\section*{Where does Nakatsuji's theorem need $N$-representability?}

\textbf{Question.} Nakatsuji's theorem says that the contracted Schr\"odinger equation (CSE) is equivalent to the Schr\"odinger equation, provided the reduced density matrices (RDMs) in it are $N$-representable. Which step of the proof uses that proviso? If I relax it slightly, do the allowed energies stay put? If they move, by how much for the reduced BCS model of an aluminium nanograin?

\textbf{Answer.} The proviso enters in the last step, as positivity of a density operator. Without positivity the grain's CSE has a solution at every real energy, and the energy shift is of first order in the negative weight admitted.

\subsection*{Where it enters}

Take $N\ge4$ electrons in finitely many orthonormal spin orbitals with annihilators $p,q,r,s$, and write $\Gamma_{pqrs}=p^\dagger q^\dagger s\,r$. Let $H$ consist of one-body integrals $h_{pr}$ and antisymmetrised two-body integrals $v_{pqrs}$. On $N$-electron states $\sum_q\Gamma_{pqrq}=(N-1)p^\dagger r$, so
\begin{equation}
H=\sum_{pqrs}K_{pqrs}\Gamma_{pqrs},\qquad
K_{pqrs}=\frac{h_{pr}\delta_{qs}}{N-1}+\frac14 v_{pqrs}.
\end{equation}
Let the RDMs be the reductions of a Hermitian $N$-electron operator $\rho$ of unit trace. The CSE is
\begin{equation}\label{eq:cse}
\operatorname{Tr}\bigl[\rho\,\Gamma_{pqrs}(H-E)\bigr]=0
\quad\text{for all }p,q,r,s.
\end{equation}
Normal ordering leaves strings with two, three and four creators, so it links the 2-, 3- and 4-RDMs.

Summing with $r=p$, $s=q$ gives $E=\operatorname{Tr}\rho H$. Contracting with $K$ then gives $\operatorname{Tr}\rho H^2-E^2=0$. In an orthonormal eigenbasis of $H$, with energies $E_\alpha$ and weights $w_\alpha=\langle\alpha|\rho|\alpha\rangle$,
\begin{equation}\label{eq:mom}
\sum_\alpha w_\alpha=1,\qquad
\sum_\alpha w_\alpha(E_\alpha-E)=0,\qquad
\sum_\alpha w_\alpha(E_\alpha-E)^2=0.
\end{equation}
Ensemble $N$-representability means that $\rho$ can be chosen positive semidefinite. Each term of the last sum must then vanish, and a zero diagonal element of such a $\rho$ forces a zero row and column. Hence $\rho$ describes an eigenstate of energy $E$, or a mixture of such eigenstates. Conversely, these obey $(H-E)\rho=0$ and solve \eqref{eq:cse}. This is the theorem.

\subsection*{Dropping positivity}

Keep everything else, but let the negative weights add up to $-\eta$. Suppose all nonzero weights lie at energies between $E_0$ and $E_0+W$, and put $u_\alpha=E_\alpha-E_0$ and $\delta=E_0-E$. Equations \eqref{eq:mom} give $\sum w_\alpha u_\alpha=-\delta$ and $\sum w_\alpha u_\alpha^2=\delta^2$. Since $0\le u_\alpha(W-u_\alpha)\le W^2/4$,
\begin{equation}
\delta(W+\delta)=-\sum_\alpha w_\alpha u_\alpha(W-u_\alpha)\le\frac{\eta W^2}{4},
\end{equation}
and therefore
\begin{equation}\label{eq:bound}
\delta\le\frac W2\left(\sqrt{1+\eta}-1\right)=\frac{\eta W}{4}+O(\eta^2).
\end{equation}
This permits a first-order drop below $E_0$. To show that one occurs, we need a solution of every component of \eqref{eq:cse}.

\subsection*{A solution at every energy}

Model the grain by a finite ladder $\varepsilon_j=(j-\tfrac12)d$, measured from the Fermi level:
\begin{equation}
H=\sum_{j\sigma}\varepsilon_j c_{j\sigma}^\dagger c_{j\sigma}
-\lambda d\sum_{i,j=1-M}^{M}c_{i\uparrow}^\dagger c_{i\downarrow}^\dagger c_{j\downarrow}c_{j\uparrow}.
\end{equation}
Pairing acts on the $2M$ levels within the Debye energy $\hbar\omega_D$ of the Fermi level. The ladder extends at least three levels beyond each edge of this window. Let $|0\rangle$, of energy $E_0$, be the eigenstate with the lower outside levels full, the upper ones empty, and the half-filled window in its correlated ground state.

Consider three promotions of a spin-up electron across the window, from $j=k-M-3$ to $j=k+M$ with $k=1,2,3$. Each costs $x=(2M+3)d$ and leaves the window untouched. With $b_k=0$ or $1$ recording each promotion, we obtain eight eigenstates $|b\rangle$ of energy $E_0+mx$, where $m=b_1+b_2+b_3$.

These states have definite occupations of the outside orbitals, and $\Gamma_{pqrs}$ can contain at most two of their number operators. Thus $\langle b|\Gamma_{pqrs}|b\rangle$ has degree at most two in the $b_k$, and its third difference vanishes:
\begin{equation}\label{eq:diff}
\sum_b(-1)^m\langle b|\Gamma_{pqrs}|b\rangle=0.
\end{equation}
Now put $y=\delta/x$ and choose
\begin{equation}\label{eq:rho}
\rho=\sum_b w_b|b\rangle\langle b|,\qquad
w_b=(-1)^m\,\frac{y(y+1)(y+2)(y+3)}{6(y+m)}.
\end{equation}
The denominator cancels a factor of the numerator, so the weights are finite for every real $y$, and they sum to one. Because $(H-E)|b\rangle=x(y+m)|b\rangle$, the left side of \eqref{eq:cse} is proportional to \eqref{eq:diff}. The CSE therefore holds at every real $E$.

For $y>0$ the negative weights are the three with $m=1$ and the one with $m=3$. They give $\eta=y(y+2)(2y+5)/3$, so the first correction along this family is
\begin{equation}\label{eq:first}
E=E_0-\frac{3}{10}\,x\,\eta+O(\eta^2).
\end{equation}

The violation shows in the 1-RDM. The three receiving orbitals have no off-diagonal elements there, so they are natural orbitals. By \eqref{eq:mom} the mean of $m$ is $-y$, and by symmetry each has occupation $-\nu$ with $\nu=y/3$. No positive $\rho$ yields a negative occupation. In terms of it,
\begin{equation}\label{eq:occ}
E=E_0-3x\nu.
\end{equation}

\subsection*{Size in the grain}

Aluminium's Debye temperature, 428 K (compiled value, Wikipedia), gives $\hbar\omega_D=36.9$ meV. Assume a level spacing $d=0.1$ meV and a coupling $\lambda=0.2$; the results below belong to this model. Then $M=369$ and $x=74.1$ meV. For an energy scale, take the solution of the continuum BCS gap equation at zero temperature,
\begin{equation}
1=\lambda\int_0^{\hbar\omega_D}\frac{\mathrm d\varepsilon}{\sqrt{\varepsilon^2+\Delta^2}},\qquad
\Delta=\frac{\hbar\omega_D}{\sinh(1/\lambda)}=0.497\ \text{meV}.
\end{equation}

Suppose you tolerate natural occupations as low as $-0.001$. The solution \eqref{eq:rho} at that limit has $\eta=0.0100$, and by \eqref{eq:occ} it lies 0.222 meV below $E_0$. The first-order formula \eqref{eq:first} gives 0.223 meV, and the bound \eqref{eq:bound}, with $W=3x$, is 0.556 meV. The energy is thus shifted by 2.22 level spacings, or $0.45\,\Delta$, while every CSE residual and $\operatorname{Tr}\rho H^2-E^2$ remain zero.

The drop $E_0-E$ grows in proportion to a small negative weight, passing the level spacing at $\eta=0.0045$ and the gap $\Delta$ at $\eta=0.022$. The plot follows the solution \eqref{eq:rho} on logarithmic axes at fixed $x=74.1$ meV. It stays below the bound \eqref{eq:bound} with $W=3x$ throughout, and bends away from the first-order line \eqref{eq:first} only as $\eta$ approaches one.

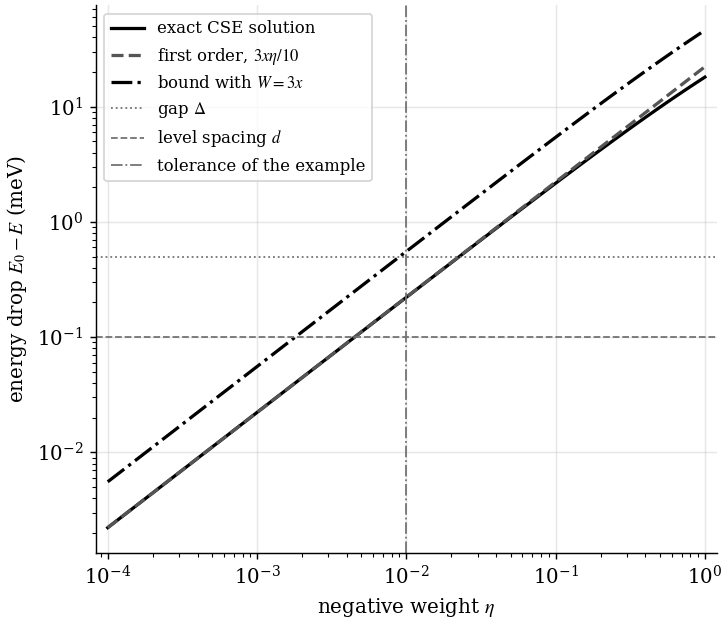

